## Conditioner force schedule for a dulling disc

A conditioning disc is pressed on a polishing pad with total force $F(t)>0$, where $t$ counts the time during which the disc is in contact and moving. The disc is fresh at $t=0$, and its accumulated load is

$$W(t)=\int_0^t F(t')\,dt' .$$

The pad cut rate $r$ is the pad thickness removed per unit of conditioning time. The removal law used throughout is

$$r=\frac{dh}{dt}=k\,F\,e^{-W/W_0}, \tag{1}$$

with $h$ the total pad thickness removed by the disc, $k$ a constant of the pad and disc pair, and $W_0$ a constant of the disc. Sweep pattern, rotation speeds and slurry are held fixed, so that $k$ and $W_0$ do not change with time. The factor $s=e^{-W/W_0}$ is called the sharpness. It equals 1 for the fresh disc.

### Problem 1. What a disc can remove

Find the pad thickness $h$ removed by a disc under an arbitrary continuous force history. Express the sharpness through $h$.

**Solution.** Since $dW/dt=F$, the chain rule gives

$$\frac{ds}{dt}=-\frac{F}{W_0}\,e^{-W/W_0}=-\frac{r}{kW_0}. \tag{2}$$

The sharpness thus falls at a rate proportional to the cut rate. Integration from the fresh disc, with $s=1$ and $h=0$, yields

$$h=kW_0\,(1-s)=kW_0\left(1-e^{-W/W_0}\right). \tag{3}$$

The force history enters through its time integral $W$ alone. Two discs that carry the same load have removed the same pad thickness, whether the load was applied slowly or quickly. For every finite load $s>0$, so $h<kW_0$: the product $kW_0$ is an upper bound on the pad thickness that one disc can remove.

Solved for the sharpness, the result reads $s=1-h/(kW_0)$. The same formulas hold for a force that is constant in steps, because $W$ and $h$ remain continuous at each step and the integration can be carried out piece by piece.

### Problem 2. The force that holds the cut rate

The cut rate is to stay at its initial value $r_0=kF_0$, where $F_0=F(0)$. Find the required force and show that no other continuous force history meets the demand.

**Solution.** A constant cut rate means $h=kF_0t$. Equation (3) then fixes the sharpness:

$$s(t)=1-\frac{F_0t}{W_0}. \tag{4}$$

The removal law (1) reads $r=kFs$. Setting $r=kF_0$ gives $F=F_0/s$, or

$$F(t)=\frac{F_0}{1-F_0t/W_0},\qquad 0\le t<T,\qquad T=\frac{W_0}{F_0}. \tag{5}$$

Each step followed from the demand itself, so any continuous history that holds the rate must be (5). Conversely, (5) does hold the rate. Its load is

$$W(t)=\int_0^t\frac{F_0\,dt'}{1-F_0t'/W_0}=-W_0\ln\!\left(1-\frac{F_0t}{W_0}\right), \tag{6}$$

so that $e^{-W/W_0}=1-F_0t/W_0$, and the product $F e^{-W/W_0}$ equals $F_0$ at every time before $T$.

Differentiation of (5) gives the ramp rate

$$\frac{dF}{dt}=\frac{F^2}{W_0}. \tag{7}$$

When the force has doubled, it must rise four times as fast as at the start. The feedback behind this is visible in the law: a higher force restores the cut rate, but it also adds load faster. The force diverges at the finite time $T$, at which the removed thickness $kF_0T$ reaches the bound $kW_0$ of Problem 1.

### Problem 3. The force limit ends the life

The conditioner arm can apply at most a finite force $F_m>F_0$. Define the usable life $t_m$ as the longest time for which the cut rate can be held at $r_0$ from a fresh disc. Find $t_m$, the load at that time and the pad thickness removed. Compare $t_m$ with the divergence time $T$.

**Solution.** The schedule (5) is the one continuous history that holds the rate, and by (7) it rises strictly. The life therefore ends when it meets the limit, $F(t_m)=F_m$. This gives $1-F_0t_m/W_0=F_0/F_m$, hence

$$t_m=\frac{W_0}{F_0}\left(1-\frac{F_0}{F_m}\right)=W_0\left(\frac1{F_0}-\frac1{F_m}\right). \tag{8}$$

The sharpness at the end of life is $s_m=F_0/F_m$. With (3) and (6),

$$W_m=W_0\ln\frac{F_m}{F_0},\qquad h_m=kW_0\left(1-\frac{F_0}{F_m}\right). \tag{9}$$

The time left between the end of life and the divergence is

$$T-t_m=\frac{W_0}{F_m}>0 ,$$

so every finite force limit ends the life before the divergence time. Doubling the limit from $F_m$ to $2F_m$ halves this gap and lengthens the life by $W_0/(2F_m)$. The gain from a stronger arm thus shrinks as the limit grows.

A lower starting force lengthens the life through the term $1/F_0$ in (8), at the price of a lower cut rate $kF_0$. By (9) it also raises the total thickness $h_m$, because the disc may then become duller before the limit is reached.

### Problem 4. A schedule in steps

A controller holds the force constant during intervals of length $\Delta t$. Step $n$ runs from $t_n=n\Delta t$ to $t_{n+1}$, with $n=0,1,2,\dots$ Choose the held forces $F_n$ so that each step removes the same pad thickness $kF_0\Delta t$. Find how far the cut rate departs from $r_0$ within a step, and show that the force limit is respected if the last step ends no later than $t_m$.

**Solution.** The removed thickness at the step boundaries must be $h(t_n)=kF_0t_n$. By (3) the sharpness there is

$$s_n=1-\frac{nF_0\Delta t}{W_0},$$

and the load is $-W_0\ln s_n$, the same as for the continuous schedule. A constant force must supply the difference of two successive loads:

$$F_n=\frac{W_0}{\Delta t}\,\ln\frac{s_n}{s_{n+1}}. \tag{10}$$

This is the time average of the continuous schedule (5) over the step. Since (5) rises strictly, its average lies strictly between its end values:

$$F(t_n)<F_n<F(t_{n+1}).$$

If $t_{n+1}\le t_m$, then $F(t_{n+1})\le F_m$ and the held force stays below the limit.

The cut rate is $kF_ns$ during the step. Relative to $r_0$ it starts at $F_ns_n/F_0$ and ends at $F_ns_{n+1}/F_0$. Because $F(t_n)=F_0/s_n$, these ratios are

$$\frac{r_{\text{start}}}{r_0}=\frac{F_n}{F(t_n)}>1,\qquad \frac{r_{\text{end}}}{r_0}=\frac{F_n}{F(t_{n+1})}<1. \tag{11}$$

The end rate divided by the start rate is

$$\frac{s_{n+1}}{s_n}=1-\frac{F_0\Delta t}{W_0s_n}.$$

As $s_n$ falls from step to step, the relative drop of the cut rate within a step grows. A bound on this drop is therefore tightest in the last step, and that step sets the largest allowed $\Delta t$.

### Problem 5. A disc that differs from the plan

The continuous schedule (5) was computed with $W_0$, but the disc has the constant $W_a$. The value of $k$ is as planned. At time $t_1<t_m$ the cut rate is found to be $\rho r_0$. Determine $W_a$, and find how long the rate $r_0$ can still be held once the force has been corrected.

**Solution.** Let $s_1=1-F_0t_1/W_0$ be the planned sharpness. The load actually applied is $W_1=-W_0\ln s_1$, since the arm has followed the plan. The actual sharpness is

$$s_a=e^{-W_1/W_a}=s_1^{\,W_0/W_a}.$$

The arm applies $F_0/s_1$, so the measured ratio is

$$\rho=\frac{s_a}{s_1}=s_1^{\,W_0/W_a-1}. \tag{12}$$

A disc that dulls faster than planned has $W_a<W_0$. The exponent is then positive, and $\rho<1$. From $s_a=\rho s_1$ follows

$$W_a=W_0\,\frac{\ln s_1}{\ln(\rho s_1)},\qquad \rho s_1<1. \tag{13}$$

To restore the rate, the force must be changed at $t_1$ from $F_0/s_1$ to $F_0/(\rho s_1)$. With the rate again at $kF_0$, equation (2) with $W_a$ in place of $W_0$ gives

$$s(t)=\rho s_1-\frac{F_0(t-t_1)}{W_a}.$$

The required force $F_0/s$ meets the limit when $s=F_0/F_m$. The remaining life is

$$\tau=\frac{W_a}{F_0}\left(\rho s_1-\frac{F_0}{F_m}\right), \tag{14}$$

provided that $\rho s_1>F_0/F_m$. For $\rho=1$ the formulas return $W_a=W_0$ and $\tau=t_m-t_1$.

### Problem 6. Soft pad with a gentle disc

A soft pad is conditioned with a gentle disc that starts at $F_0=$ 5 N and has $W_0=$ 1000 N h. The model further uses an assumed force limit $F_m=$ 12.5 N, an assumed coefficient $k=$ 1 µm/(N h), and an assumed usable thickness of 200 µm per pad. Successive pads have the same $k$.

(a) Find the divergence time, the usable life, the final load and the number of pads served.
(b) Compare with a disc held at the starting force.
(c) Set up a schedule with steps of 20 h.
(d) In a run of the continuous schedule, the cut rate at 100 h is 0.95 of its planned value. Correct the force and the life.

**Solution.** (a) The divergence time is $T=W_0/F_0=$ 200 h. Equation (8) gives the usable life

$$t_m=\frac{W_0}{F_0}\left(1-\frac{F_0}{F_m}\right)= 120\ \text{h},$$

which leaves a gap of 80 h before the divergence. The final load is $W_m=$ 916 N h. The held cut rate is $kF_0=$ 5 µm/h, and the disc removes $h_m=$ 600 µm of pad in its life. One pad lasts 40 h, and the disc serves 3 pads.

The required force climbs slowly at first, then ever more steeply, and crosses the limit $F_m$ at the usable life $t_m$. The curve is the continuous schedule (5) for $F_0=$ 5 N and $W_0=$ 1000 N h, continued past $t_m$ to forces that the arm cannot apply.

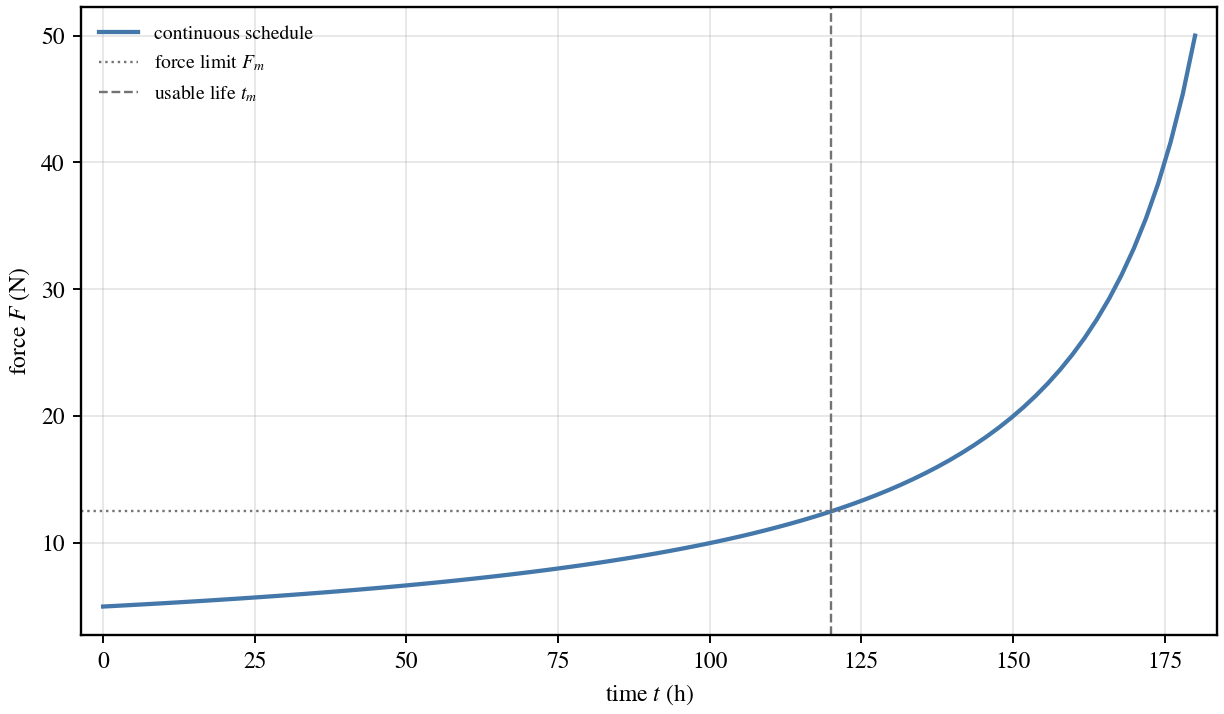

(b) At constant force $F_0$ the load after the time $t_m$ is $F_0t_m$, and the cut rate has fallen to the fraction $e^{-F_0t_m/W_0}=$ 0.549 of its initial value. By (3) the thickness removed up to then is 451 µm. To remove the full $h_m$, this disc needs the same load $W_m$ and hence the time $W_m/F_0=$ 183 h. The force schedule thus leaves the thickness obtained at a given load unchanged and delivers it at a constant rate in a shorter time.

(c) Six steps fill the life $t_m$. Equations (10) and (11) give the held forces and the cut rates at the start and end of each step.

| Step | From (h) | To (h) | Held force (N) | Start rate / $r_0$ | End rate / $r_0$ |
|---|---|---|---|---|---|
| 1 | 0 | 20 | 5.27 | 1.05 | 0.948 |
| 2 | 20 | 40 | 5.89 | 1.06 | 0.942 |
| 3 | 40 | 60 | 6.68 | 1.07 | 0.935 |
| 4 | 60 | 80 | 7.71 | 1.08 | 0.925 |
| 5 | 80 | 100 | 9.12 | 1.09 | 0.912 |
| 6 | 100 | 120 | 11.2 | 1.12 | 0.893 |

Every step removes 100 µm, and the last held force lies below the limit $F_m$.

(d) The planned sharpness at the reading is $s_1=$ 0.500, and the planned force is 10 N. The actual sharpness is $\rho s_1=$ 0.475. Equation (13) gives the disc constant $W_a=$ 931 N h, smaller than planned. The force is raised to $F_0/(\rho s_1)=$ 10.5 N, which restores the cut rate. From (14) the remaining life is

$$\tau= 14.0\ \text{h}$$

instead of the planned 20 h. The corrected usable life of this disc is $t_1+\tau=$ 114 h.